# A clock, two thermometers and a conductivity

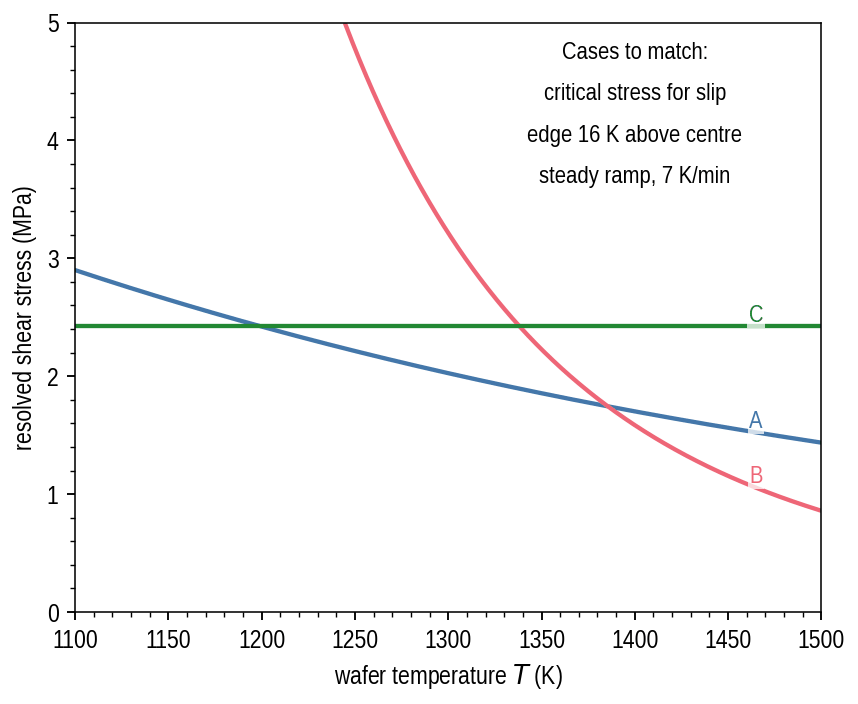

The curves are model results for a 300 mm wafer with silicon-like constants, standing in a furnace stack. The temperature profile is parabolic, and the stress is taken at the edge, where slip is easiest.

## Reading the curves

**1. Which curve belongs to which case?**

C is the fixed 16 K difference: thermoelastic stress follows the temperature difference, not the temperature, when the elastic constants and expansion coefficient are held fixed, as here. B is the critical stress, falling steeply because dislocation motion is thermally activated. That leaves A for the ramp. Its gentle fall means that the centre lags less behind the edge as the wafer gets hotter.

**2. Which of the two loads can be carried to the higher temperature before slip begins?**

The ramp. Follow A and C to the right until each meets B. C arrives first, and A gains nearly 50 K on it. The whole gain comes from the shrinking lag, since both loads face the same critical stress.

## From stress to heat flow

**3. What thermal conductivity is hidden in the crossing of A and C?**

Equal stress with the same profile means equal temperature difference, so at this crossing a ramp of 7 K/min produces a lag of 16 K. In a steady ramp, heat entering at the rim must warm everything inside it, which gives

$$k_\text{eff}=\frac{\rho c\,\beta R^2}{4\,\Delta T}$$

with density $\rho=2330$ kg/m³, heat capacity $c=980$ J/(kg K), ramp rate $\beta=7/60$ K/s, radius $R=0.15$ m and lag $\Delta T=16$ K. The result is about 94 W/(m K). The solid itself supplies only 26.3.

The other 67 or so is radiation passing heat inward through the gaps between wafers. The model writes it as $16\sigma T^3s^2/(3t)$, with $\sigma$ the Stefan–Boltzmann constant, spacing $s=10$ mm and wafer thickness $t=775$ µm. Insert the temperature at which A and C cross, and the missing part comes back. In a furnace, a clock and two thermometers could thus measure a conductivity that is mostly a property of the stack.

**4. At 1500 K, what ramp rate and what edge-to-centre difference just reach the slip limit?**

Both loads scale linearly, so ratios of heights at the right-hand edge suffice. B stands at about 0.6 of A, which allows $0.6\times7\approx4.2$ K/min. B stands at about 0.36 of C, which allows $0.36\times16\approx5.8$ K.

These are one limit, stated once for the clock and once for the thermometers. Their ratio is about 1.4 K of lag per K/min, against $16/7\approx2.3$ at the crossing of A and C. A ramp limit therefore can't be converted into a temperature tolerance with one fixed factor: radiation changes the factor as the furnace heats.

Timing: the calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
